\section*{Void coverage in SiO-forming interlayer decomposition: comments on the law}

\paragraph{The law.}
An HfO$_2$ film lies on a thin SiO$_2$ interlayer on Si, at a constant temperature of 1200 K. The interlayer is removed at the edges of circular voids by
\begin{equation}
\mathrm{Si}+\mathrm{SiO_2}\longrightarrow 2\,\mathrm{SiO}.
\label{eq:reaction}
\end{equation}
All voids start at time $t=0$ with zero radius, at random sites of areal density $N$, and their radii grow at constant speed $v$. On an infinite plane the exposed Si fraction is then
\begin{equation}
\theta(t)=1-\exp\!\left(-\pi N v^2t^2\right).
\label{eq:law}
\end{equation}
The comments below take up the terms of this statement, derive it twice, and list what each derivation assumes.

\paragraph{On ``exposed''.}
Si counts as exposed where the SiO$_2$ above it has been removed, whether or not HfO$_2$ still spans the gap. The fraction $\theta$ is a projected area divided by the total area. Its complement $u=1-\theta$ is the fraction still covered by interlayer.

\paragraph{On ``random sites''.}
Random means that each site is placed uniformly over the area and independently of all the others. To make this definite, take a square cell of area $A$ with periodic edges and put $M=NA$ sites in it. The infinite plane is the limit $A\to\infty$ at fixed $N$. Periodic edges make all points of the cell equivalent, so the expected covered fraction equals the probability that one fixed point $P$ is still covered. Call this probability $u_M(r)$ when the void radius is $r=vt$. The radius stays below half the side of the cell, so that no disc meets its own periodic image.

\paragraph{On ``grow at constant speed'' after voids meet.}
Two merged voids no longer have a circular outline, so the meaning of their radii has to be fixed. The growth premise is this: during a time $\delta t$, the reaction removes every part of the interlayer that lies within a distance $v\,\delta t$ of the region already open. On a smooth piece of edge this is an advance at speed $v$ along the normal. Widening a union of regions by a fixed distance gives the union of the widened regions, and a disc of radius $r$ widened by $v\,\delta t$ is a disc of radius $r+v\,\delta t$. The open region at time $t$ is therefore the union of all discs of radius $vt$ about the original sites, however much they overlap. It follows that $P$ is still covered exactly when no site lies within $vt$ of it.

\subsection*{First derivation: counting sites around a point}

\paragraph{Turn the question round.}
Do not follow the voids; stand at $P$ and draw a disc of radius $r$ about it. The point is covered if this disc contains no site. One site, placed uniformly, misses the disc with probability $1-\pi r^2/A$. The $M$ placements are independent, so their probabilities multiply:
\begin{equation}
u_M(r)=\left(1-\frac{\pi r^2}{A}\right)^{M}
=\left(1-\frac{x}{M}\right)^{M},
\qquad x=\pi N r^2 .
\label{eq:product}
\end{equation}
The second form uses $A=M/N$. The quantity $x$ is the summed area of all discs per unit area of film, with overlaps counted repeatedly.

\paragraph{The limit, with its bounds.}
For $0\le y<1$ the logarithm obeys $-y/(1-y)\le\ln(1-y)\le -y$. With $y=x/M$ and a factor $M$ this becomes
\begin{equation}
-\frac{x}{1-x/M}\;\le\;\ln u_M\;\le\;-x .
\label{eq:squeeze}
\end{equation}
As $M\to\infty$ at fixed $x$, both bounds tend to $-x$. Hence $u_M\to e^{-x}$, and with $r=vt$
\begin{equation}
\theta=1-u=1-e^{-\pi N v^2t^2}.
\label{eq:first}
\end{equation}
No correction for overlap is needed afterwards. A point with three sites in its disc is exposed once, just like a point with one site, because the calculation asks whether the disc is empty and not how many sites it holds.

\subsection*{Second derivation: the rate at the free perimeter}

\paragraph{What a small step of growth exposes.}
Now follow the voids. Let every radius grow from $r$ to $r+h$. Each disc gains a ring of area
\begin{equation}
b=\pi\left[(r+h)^2-r^2\right]=\pi\left(2rh+h^2\right).
\label{eq:ring}
\end{equation}
Part of the ring lies in ground that other voids have already opened. Since the other $M-1$ sites are placed independently of the first, a given point of the ring is free of their discs with probability $u_{M-1}(r)$, taken at the same cell area $A$. The expected new area per void is $b\,u_{M-1}(r)$. Summing over voids and dividing by $A$ gives $Nb\,u_{M-1}(r)$.

\paragraph{Points counted twice.}
This sum counts a point $k$ times if it lies in $k$ new rings, although it is exposed once. The excess $k-1$, for $k\ge1$, is no larger than the number of pairs $k(k-1)/2$. The expected number of pairs of sites whose rings both contain a given point is $\tfrac12M(M-1)(b/A)^2$, which is less than $\tfrac12(Nb)^2$. Therefore
\begin{equation}
u_M(r)-u_M(r+h)=Nb\,u_{M-1}(r)-\varepsilon,
\qquad 0\le\varepsilon\le\tfrac12(Nb)^2 .
\label{eq:step}
\end{equation}
Since $b$ is of first order in $h$, the error $\varepsilon$ is of second order. Division by $h$ and the limit $h\to0$ give
\begin{equation}
\frac{du_M}{dr}=-2\pi N r\,u_{M-1}(r).
\label{eq:hierarchy}
\end{equation}
Equation~\eqref{eq:step} also shows that $u_M$ changes by at most $Nb$ in a step, and the same argument bounds the change of $u_{M-1}$. Both functions are thus continuous, and a step that ends at $r$ gives the same derivative as one that starts there.

\paragraph{Closing the equation.}
Equation~\eqref{eq:hierarchy} links $M$ sites to $M-1$ sites. Put $\delta=u_{M-1}-u_M$. This is the probability that the last site alone exposes $P$, so it cannot exceed the probability that this site lies in the disc about $P$:
\begin{equation}
0\le\delta(r)\le\frac{\pi r^2}{A}.
\label{eq:delta}
\end{equation}
Multiply \eqref{eq:hierarchy} by $e^{\pi N r^2}$, insert $u_{M-1}=u_M+\delta$, and integrate from zero radius, where $u_M=1$:
\begin{equation}
1-u_M(r)\,e^{\pi N r^2}
=\int_0^r 2\pi N s\,\delta(s)\,e^{\pi N s^2}\,ds .
\label{eq:integrated}
\end{equation}
The integrand is not negative, and $\delta(s)\le\pi r^2/A$ over the whole range. The right side therefore lies between zero and
\begin{equation}
\frac{\pi r^2}{A}\left(e^{\pi N r^2}-1\right),
\label{eq:bound}
\end{equation}
which vanishes as $A\to\infty$ at fixed $N$ and $r$. What remains is $u=e^{-\pi N r^2}$, and $r=vt$ gives \eqref{eq:law} again.

\paragraph{The rate equation that comes with it.}
In the infinite plane, \eqref{eq:hierarchy} becomes a closed equation in time:
\begin{equation}
\frac{d\theta}{dt}=v\,\ell,
\qquad
\ell=2\pi N v t\,(1-\theta).
\label{eq:rate}
\end{equation}
Here $\ell$ is the length of free void edge per unit area. It is the total circumference of all circles, $2\pi Nvt$, reduced by the probability that a point of a circle lies outside every other disc. The factor $1-\theta$ is thus derived from the independence of the sites and is not an added hypothesis about impingement.

\subsection*{What each route assumes}

\paragraph{Shared premises.}
Both routes use uniform, independent sites, one common starting time, circular growth from zero radius, and the widening rule for merged voids. Both take the limit of an infinite plane.

\paragraph{The counting route.}
It uses the joint independence of all $M$ sites, because it multiplies $M$ probabilities. Of the growth history it needs the final radius alone. If the speed varies in time but is common to all voids, the same steps hold with $r=\int_0^t v\,dt'$ in place of $vt$. If every void starts with a finite radius $r_0$, then $r=r_0+vt$, and the exponent acquires a term linear in $t$. The initial $t^2$ law therefore rests on the start from zero radius.

\paragraph{The perimeter route.}
It needs radii that grow continuously and never shrink, because it adds up rings. It uses independence in two places: between one site and the configuration of the others, in the factor $u_{M-1}$, and between the members of a pair, in the bound on $\varepsilon$. It does not evaluate the product in \eqref{eq:product}. In return it yields the free edge length and the reaction rate directly.

\paragraph{On ``infinite plane'': edges.}
Suppose the film ends at a straight edge, with sites on the film side alone. For a point on that edge, half of the disc of radius $r$ lies in the film. The counting argument then gives an exposed probability $1-e^{-x/2}$, which is smaller than $1-e^{-x}$. Equation~\eqref{eq:law} thus applies to points farther than $vt$ from any edge.

\paragraph{On ``infinite plane'': scatter.}
The derivations give an expected fraction. To see when a single film shows it, consider a window of area $W$ in the infinite plane. For two points more than $2r$ apart the discs about them are disjoint, and both are empty with probability $\lim_{M\to\infty}(1-2x/M)^M=e^{-2x}=u^2$. Such points are uncorrelated. For closer points the covariance is at most $\theta(1-\theta)$, and these partners fill an area of at most $4\pi r^2$ about each point. The variance of the exposed fraction in the window therefore obeys
\begin{equation}
\mathrm{Var}(\theta_W)\le\frac{4\pi r^2}{W}\,\theta(1-\theta).
\label{eq:variance}
\end{equation}
It vanishes as $W\to\infty$, so the area fraction of one infinite film converges to \eqref{eq:law} in mean square.

\subsection*{Reading the law}

\paragraph{The early $t^2$ law and its error.}
Write $1-e^{-x}=\int_0^x e^{-s}\,ds$ and use $1-s\le e^{-s}\le1$ for $s\ge0$. Then
\begin{equation}
x-\frac{x^2}{2}\;\le\;\theta\;\le\;x,
\qquad x=\pi N v^2t^2 .
\label{eq:early}
\end{equation}
The coverage starts as $\pi N v^2t^2$, and this form exceeds $\theta$ by at most the fraction $x/2$ of its own value. The effect of a doubled time is also simple:
\begin{equation}
\frac{\theta(2t)}{\theta(t)}=\frac{1-e^{-4x}}{1-e^{-x}}
=1+e^{-x}+e^{-2x}+e^{-3x}.
\label{eq:double}
\end{equation}
The ratio starts at 4 and falls towards 1 as overlap and saturation take over.

\paragraph{A model case.}
Assume a site density $N$ of 10⁸ cm$^{-2}$ and an edge speed $v$ of 1 nm\,s$^{-1}$ at 1200 K. These are parameters of a model stack, and the following values belong to that model.

\begin{center}
\begin{tabular}{ccc}
$t$ (s) & summed disc area $x$ & exposed fraction $\theta$\\
\hline
100 & 0.0314 & 0.0309\\
200 & 0.126 & 0.118\\
400 & 0.503 & 0.395\\
800 & 2.01 & 0.866
\end{tabular}
\end{center}

In the last row the summed disc area exceeds the area of the film, while the exposed fraction stays below one. From the first row to the second, the coverage rises by a factor of 3.82; from the third to the fourth, by 2.19. Half of the Si is exposed at $t=\sqrt{\ln2/(\pi N)}/v$, which is 470 s. For a square window of side 10000 nm at 200 s, \eqref{eq:variance} bounds the standard deviation of the exposed fraction by 0.0229.

Time $t$ runs from 0 to 800 s in the plot of the exposed fraction $\theta$ and the summed disc area $x$, with $N$ fixed at 10⁸ cm$^{-2}$ and $v$ at 1 nm\,s$^{-1}$. The two curves start together and separate as the discs overlap: $x$ passes the whole film area and keeps rising, while $\theta$ bends over and stays below one.

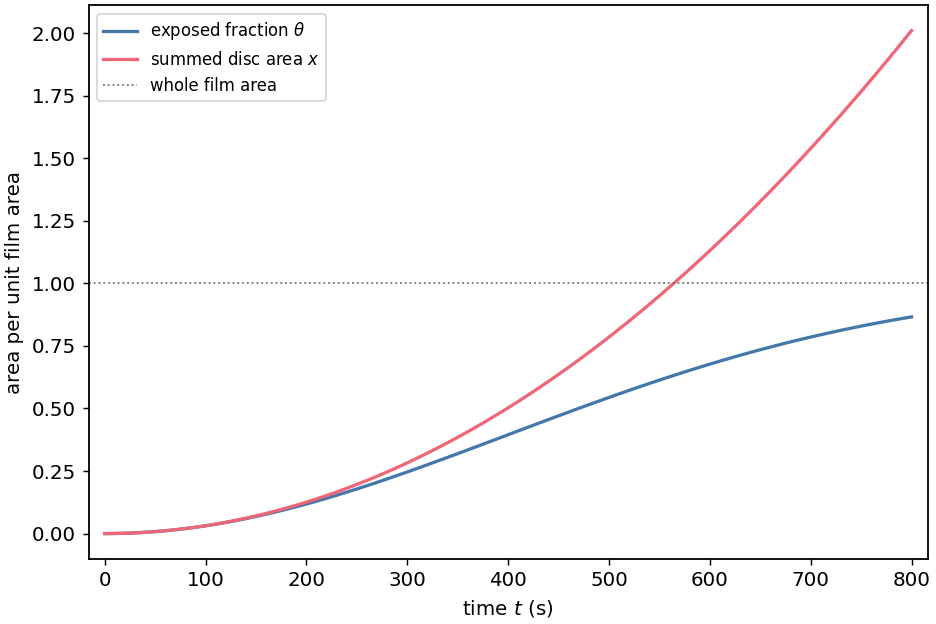

\paragraph{When the reaction runs fastest.}
By \eqref{eq:rate} the rate is proportional to $t\,e^{-\pi N v^2t^2}$. Its derivative vanishes when $2\pi N v^2t^2=1$, so the maximum lies at
\begin{equation}
t_{\max}=\frac{1}{v\sqrt{2\pi N}},
\qquad \theta(t_{\max})=1-e^{-1/2}.
\label{eq:peak}
\end{equation}
In the model case this is 399 s. The coverage at the maximum is 0.393 whatever the values of $N$ and $v$. Before it, the growing circles lengthen the free edge; after it, mergers remove edge faster than growth supplies it. Let the interlayer have uniform thickness $d$ and contain $n$ formula units of SiO$_2$ per unit volume. By \eqref{eq:reaction} each unit yields two SiO molecules, so SiO is produced at the rate $2nd\,d\theta/dt$ per unit area. Its production peaks at the same moment.

\paragraph{What a coverage curve can determine.}
Solving \eqref{eq:law} for the time dependence gives
\begin{equation}
\sqrt{-\ln(1-\theta)}=v\sqrt{\pi N}\;t .
\label{eq:plot}
\end{equation}
The left side plotted against $t$ is a straight line through the origin with slope $v\sqrt{\pi N}$. Four times as many sites with half the speed give the same line. A coverage curve therefore fixes the product $v\sqrt N$, and a separate count of voids or a measured radius is enough to split it into $N$ and $v$.